# Exponential profile after a single migration event

**Problem.** Substitutional dopant atoms become mobile at rate $g$. The mobile species has diffusivity $d_m$ and is lost at rate $r$ by returning to substitutional sites. Find the profile into which a delta marker of dose $N$ evolves when $gt\ll1$ and $rt\gg1$, bound its error, and obtain the effective diffusivity $D$. Evaluate the result for a model boron delta layer in silicon at 600 °C.

## 1. Premises and conventions

**P1.** The crystal is infinite and homogeneous, and its temperature is constant. Concentrations depend on the time $t$ and on the distance $x$ from the marker plane.

**P2.** A dopant atom is either substitutional and at rest, or mobile, for instance as a pair with a point defect. In an interval $dt$ a substitutional atom becomes mobile with probability $g\,dt$, and a mobile atom becomes substitutional with probability $r\,dt$, regardless of its past. A mobile atom diffuses with coefficient $d_m$ and has no drift.

**P3.** The atoms are independent of one another, and $g$, $r$ and $d_m$ are constants.

**P4.** At $t=0$ all atoms are substitutional and lie in the plane $x=0$, with $N$ atoms per unit area.

**P5.** The anneal satisfies $\theta\equiv gt\ll1$ and $rt\gg1$. It follows that $g/r=\theta/(rt)\ll1$.

By P1 to P4, the substitutional concentration $C_s$ and the mobile concentration $C_m$ obey

$$
\frac{\partial C_s}{\partial t}=-gC_s+rC_m,\qquad
\frac{\partial C_m}{\partial t}=d_m\frac{\partial^2C_m}{\partial x^2}+gC_s-rC_m, \tag{1}
$$

with $C_s(x,0)=N\delta(x)$ and $C_m(x,0)=0$. The required profile is the total $C=C_s+C_m$. Because the atoms are independent, $C/N$ is the probability density for the position of one atom, so the problem can be solved by following a single atom.

One stay in the mobile state is called a migration event, or flight. The Fourier transform is $\tilde f(k)=\int f(x)e^{-ikx}dx$. Integrals over $x$ and $k$ without limits run over the whole axis. The difference between two profiles is measured by the norm $\|f\|=\int|f|\,dx$, to which a delta function contributes the absolute value of its weight.

## 2. Displacement in one completed flight

An atom that has been mobile for a time $\tau$ has a displacement distributed according to the Green function of the diffusion equation:

$$
G(x,\tau)=\frac{1}{\sqrt{4\pi d_m\tau}}\exp\left(-\frac{x^2}{4d_m\tau}\right),\qquad
\tilde G(k,\tau)=e^{-d_mk^2\tau}. \tag{2}
$$

By P2 the probability that a flight lasts longer than $\tau$ decays at the constant rate $r$ and equals $e^{-r\tau}$. The duration therefore has the density $re^{-r\tau}$. It is independent of the path, so the displacement in a completed flight has the density

$$
\phi(x)=\int_0^\infty re^{-r\tau}\,G(x,\tau)\,d\tau. \tag{3}
$$

The integrand is non-negative and integrable, which allows the Fourier transform to be taken under the integral:

$$
\tilde\phi(k)=\int_0^\infty re^{-(r+d_mk^2)\tau}d\tau=\frac{r}{r+d_mk^2}=\frac{1}{1+k^2L^2},\qquad
L\equiv\sqrt{\frac{d_m}{r}}. \tag{4}
$$

This function has simple poles at $k=\pm i/L$. For $x>0$ the inversion contour is closed in the upper half plane, where the arc contributes nothing by Jordan's lemma. The residue of $e^{ikx}/(1+k^2L^2)$ at $k=i/L$ is $e^{-x/L}/(2iL)$. Multiplying by $2\pi i$, dividing by $2\pi$ and using the fact that $\phi$ is even gives

$$
\phi(x)=\frac{1}{2\pi}\int\frac{e^{ikx}}{1+k^2L^2}\,dk=\frac{1}{2L}\,e^{-|x|/L}. \tag{5}
$$

An average of Gaussians over exponentially distributed flight times is thus a two-sided exponential. Its moments follow from $\int_0^\infty y^ne^{-y}dy=n!$:

$$
\int\phi\,dx=1,\qquad \int|x|\,\phi\,dx=L,\qquad \int x^2\phi\,dx=2L^2. \tag{6}
$$

The migration length $L$ is therefore the mean absolute displacement along $x$ in one flight.

## 3. Counting the flights

Give each atom a clock that ticks at random at rate $g$, independently of the atom's motion. A tick makes a substitutional atom mobile and leaves a mobile atom unchanged. A substitutional atom then converts with probability $g\,dt$, so this construction reproduces P2. The number of ticks up to time $t$ follows the Poisson distribution

$$
P_n=e^{-\theta}\frac{\theta^n}{n!}. \tag{7}
$$

The atoms fall into three classes.

- With no tick, the atom is still at $x=0$, and its density is $\delta(x)$.
- With one tick, the atom has started one flight. Call its density $p_1(x,t)$.
- With two or more ticks, it has some non-negative density $q(x,t)$ of unit integral. This class has the weight $P_{\ge2}=1-(1+\theta)e^{-\theta}$.

Adding the classes gives, without use of P5,

$$
\frac{C}{N}=e^{-\theta}\delta(x)+\theta e^{-\theta}p_1(x,t)+P_{\ge2}\,q(x,t). \tag{8}
$$

## 4. The one-flight density at finite time

The density $p_1$ differs from $\phi$ because a flight may be unfinished at time $t$. The probability of a tick in $ds$ at time $s$, with none before or after it, is $e^{-gs}\,g\,ds\,e^{-g(t-s)}=ge^{-\theta}ds$. This does not depend on $s$, so a single tick is uniformly distributed between $0$ and $t$.

The time spent mobile exceeds $\tau$ if two independent conditions are met. The tick must occur before $t-\tau$, which has probability $1-\tau/t$, and the flight must outlast $\tau$, which has probability $e^{-r\tau}$. The density of the time spent mobile is the negative derivative of the product:

$$
w(\tau)=-\frac{d}{d\tau}\left[\left(1-\frac{\tau}{t}\right)e^{-r\tau}\right]
=\frac{1+r(t-\tau)}{t}\,e^{-r\tau},\qquad 0<\tau<t, \tag{9}
$$

and $w=0$ for $\tau>t$. The bracket falls from $1$ at $\tau=0$ to $0$ at $\tau=t$, so $w$ has unit integral. In the same way as in (3),

$$
p_1(x,t)=\int_0^\infty w(\tau)\,G(x,\tau)\,d\tau. \tag{10}
$$

To compare (10) with (3), subtract the two densities of duration:

$$
w(\tau)-re^{-r\tau}=
\begin{cases}
(1-r\tau)\,e^{-r\tau}/t, & \tau<t,\\
-re^{-r\tau}, & \tau>t.
\end{cases} \tag{11}
$$

For $rt>1$ this difference is positive for $\tau<1/r$ and negative for $\tau>1/r$. Its integral vanishes, because both densities are normalised. The integral of its absolute value is therefore twice the integral of its positive part. Since $G$ is non-negative and has unit integral over $x$,

$$
\|p_1-\phi\|\le\frac{2}{t}\int_0^{1/r}(1-r\tau)e^{-r\tau}d\tau
=\frac{2}{t}\Big[\tau e^{-r\tau}\Big]_0^{1/r}=\frac{2}{e\,rt}, \tag{12}
$$

where $e$ is the base of the natural logarithm. The condition $rt\gg1$ thus allows $p_1$ to be replaced by $\phi$.

## 5. The profile and its error

To first order in $\theta$, the three weights in (8) are $1-\theta$, $\theta$ and $0$. Inserting these and replacing $p_1$ by (5) gives

$$
\boxed{\,C(x,t)\simeq C_1(x,t)=N\left[(1-gt)\,\delta(x)+\frac{gt}{2L}\,e^{-|x|/L}\right],\qquad L=\sqrt{\frac{d_m}{r}}\,} \tag{13}
$$

By (6), $C_1$ contains the full dose $N$. The amount $(1-\theta)N$ lies in the central spike and $\theta N$ in the exponential wings.

The error has two parts. Each density in (8) has unit norm, so changing the weights alters $C/N$ by no more than the sum of the absolute changes:

$$
\left(e^{-\theta}-1+\theta\right)+\theta\left(1-e^{-\theta}\right)+\left[1-(1+\theta)e^{-\theta}\right]
=2\theta\left(1-e^{-\theta}\right)\le2\theta^2.
$$

The last step uses $1-e^{-\theta}\le\theta$. Replacing $p_1$ by $\phi$ adds no more than $\theta$ times the bound (12). By the triangle inequality, the error relative to the dose in the wings satisfies

$$
\frac{\|C-C_1\|}{\theta N}\le\varepsilon\equiv2gt+\frac{2}{e\,rt}. \tag{14}
$$

Each of the two conditions in P5 makes one term of $\varepsilon$ small. Equation (13) therefore holds under P1 to P5, with the error bound (14).

Away from the marker plane, (13) gives

$$
\ln\frac{C_1(x,t)}{C_1(0^+,t)}=-\frac{|x|}{L},\qquad C_1(0^+,t)=\frac{Ngt}{2L}. \tag{15}
$$

On a logarithmic scale the wings are straight lines whose slope does not depend on time, while their height grows in proportion to $t$. The slope determines $L$. For known $N$ and $t$, the intercept then determines $g$. The constants $d_m$ and $r$ enter (13) through their ratio, so this profile does not determine them separately.

## 6. The effective diffusivity

Define $D$ by the growth of the variance, $\langle x^2\rangle=2Dt$, where $\langle x^2\rangle=N^{-1}\int x^2C\,dx$. In (13) the spike contributes nothing to the variance, and by (6) the wings contribute $2L^2gt$. Hence

$$
\boxed{\,D=gL^2=\frac{g\,d_m}{r}\,} \tag{16}
$$

A bound in the norm does not by itself control a second moment, so (16) is now confirmed from the rate equations. Let $N_m=\int C_m\,dx$. The profile is a mixture of the spike and Gaussians of variance at most $2d_mt$, so boundary terms at infinity vanish. Integrating the second of equations (1) over $x$ gives $dN_m/dt=g(N-N_m)-rN_m$. With $N_m(0)=0$ the solution is

$$
N_m(t)=\frac{Ng}{g+r}\left[1-e^{-(g+r)t}\right]. \tag{17}
$$

It follows that $N_m<Ng/r=\theta N/(rt)$. Under P5, the mobile atoms make up a small part of the dose in the wings, and the rest has returned to substitutional sites.

The sum of equations (1) is $\partial C/\partial t=d_m\,\partial^2C_m/\partial x^2$. Multiplying by $x^2$ and integrating twice by parts gives $N\,d\langle x^2\rangle/dt=2d_mN_m$. Inserting (17) and integrating from $\langle x^2\rangle=0$ at $t=0$ yields

$$
\langle x^2\rangle=\frac{2gL^2}{1+g/r}\left[t-\frac{1-e^{-(g+r)t}}{g+r}\right]. \tag{18}
$$

The second term in the bracket is less than $1/r$, which is a fraction $1/(rt)$ of the first. For $rt\gg1$ and $g/r\ll1$, equation (18) therefore reduces to $2gL^2t$. This confirms (16) and shows that it does not require $gt\ll1$.

## 7. Repeated flights and the Gaussian limit

Let $r$ and $d_m$ tend to infinity at fixed $L$, $g$ and $t$. Flights then take no time, and every tick produces one completed flight. Successive displacements are independent, so $n$ flights have the transform $\tilde\phi^{\,n}$. Summing with the weights (7),

$$
\frac{\tilde C}{N}=\sum_{n=0}^\infty e^{-\theta}\frac{(\theta\tilde\phi)^n}{n!}
=\exp\left(-\frac{\theta\,k^2L^2}{1+k^2L^2}\right). \tag{19}
$$

Expansion to first order in $\theta$ gives $1-\theta+\theta\tilde\phi$, which is the transform of $C_1/N$.

The two-flight density is the convolution of $\phi$ with itself. For $x>0$, the ranges $y<0$, $0<y<x$ and $y>x$ contribute $L/2$, $x$ and $L/2$, each multiplied by $e^{-x/L}/(4L^2)$. By symmetry,

$$
\phi_2(x)=\int\phi(y)\,\phi(x-y)\,dy=\frac{1}{4L}\left(1+\frac{|x|}{L}\right)e^{-|x|/L}. \tag{20}
$$

The ratio of the two-flight term to the one-flight term is then

$$
\eta(x)=\frac{P_2\,\phi_2}{P_1\,\phi}=\frac{\theta}{4}\left(1+\frac{|x|}{L}\right). \tag{21}
$$

For $\theta\ll1$, the one-flight term dominates the two-flight term at distances $|x|\ll4L/\theta$.

For the opposite case of many flights, put $k=\kappa/(L\sqrt\theta)$. The exponent in (19) becomes $-\kappa^2/(1+\kappa^2/\theta)$. As $\theta\to\infty$ at fixed $\kappa$, it tends to $-\kappa^2=-Dk^2t$. Comparison with (2) shows that the limiting distribution is

$$
C_G(x,t)=\frac{N}{\sqrt{4\pi Dt}}\exp\left(-\frac{x^2}{4Dt}\right). \tag{22}
$$

This is the solution of Fick's equation with the diffusivity (16). The profiles (13) and (22) have the same variance $2Dt$, and the mean number of flights $gt$ decides which shape applies.

## 8. Numerical illustration: boron delta layer in silicon

A boron marker of dose $N$ = 10¹² cm⁻² is annealed at 600 °C for $t$ = 3600 s. The mobile state is modelled as a pair of a boron atom and a self-interstitial. The assumed model parameters at this temperature are $g$ = 10⁻⁵ s⁻¹, $r$ = 100 s⁻¹ and $d_m$ = 10⁻¹⁰ cm²/s. The results below belong to this model and are not measured properties of boron in silicon.

**Conditions.** The parameters give $gt$ = 0.0360 and $rt$ = 3.60 × 10⁵, so P5 is met. The bound (14) is $\varepsilon$ = 0.0720, of which the finite flight time contributes 2.04 × 10⁻⁶.

**Length and diffusivity.** Equations (4) and (16) give

- $L=\sqrt{d_m/r}$ = 10 nm,
- $D=gL^2$ = 1.00 × 10⁻¹⁷ cm²/s.

The root-mean-square displacement of all atoms is $\sqrt{2Dt}$ = 2.68 nm, which is smaller than $L$.

**Profile.** By (13), 96.4 % of the dose remains in the spike and 3.60 % lies in the wings. By (15), the wings start from $C_1(0^+,t)$ = 1.80 × 10¹⁶ cm⁻³. The table compares them with the Gaussian (22) of equal dose and variance, and lists the ratio (21).

| Distance from marker (nm) | $C_1$ (cm⁻³) | $C_G$ (cm⁻³) | $\eta$ |
|---|---|---|---|
| 5 | 1.09 × 10¹⁶ | 2.62 × 10¹⁷ | 0.0135 |
| 10 | 6.62 × 10¹⁵ | 1.43 × 10¹⁵ | 0.0180 |
| 15 | 4.02 × 10¹⁵ | 2.43 × 10¹¹ | 0.0225 |
| 20 | 2.44 × 10¹⁵ | 1.28 × 10⁶ | 0.0270 |

At every listed distance the two-flight term is less than $1/30$ of the one-flight term. The Gaussian lies above the wings at 5 nm and below them at the three larger distances. The model layer after the anneal consists of an unbroadened spike and two exponential wings, which fall by a factor of ten over each $L\ln10$ = 23.0 nm.

The wings of (13) are straight lines on a logarithmic concentration scale, whereas the Gaussian (22) of equal dose and variance is a parabola that drops below them beyond $|x|$ = 8.7 nm. The figure shows both for $N$ = 10¹² cm⁻², $gt$ = 0.0360 and $L$ = 10 nm, with the position of the spike marked by a vertical line. The two-flight term $\eta C_1$ stays far below the wings over the whole range shown.

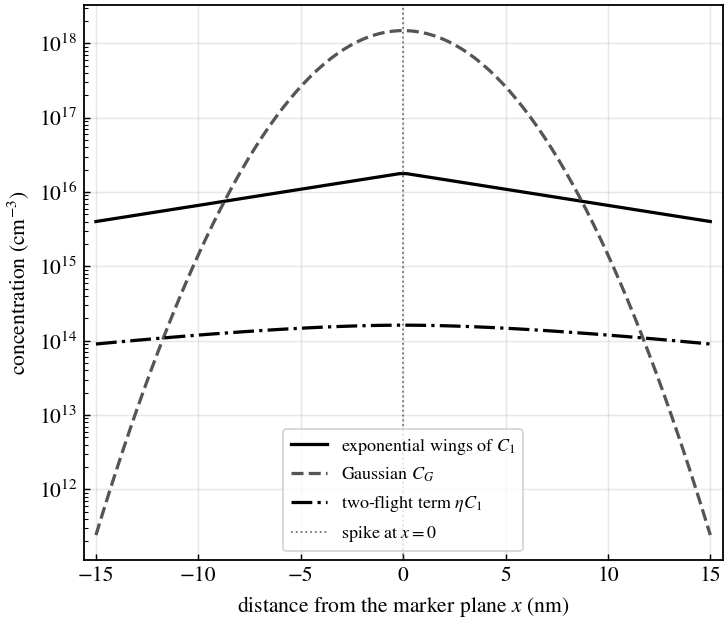

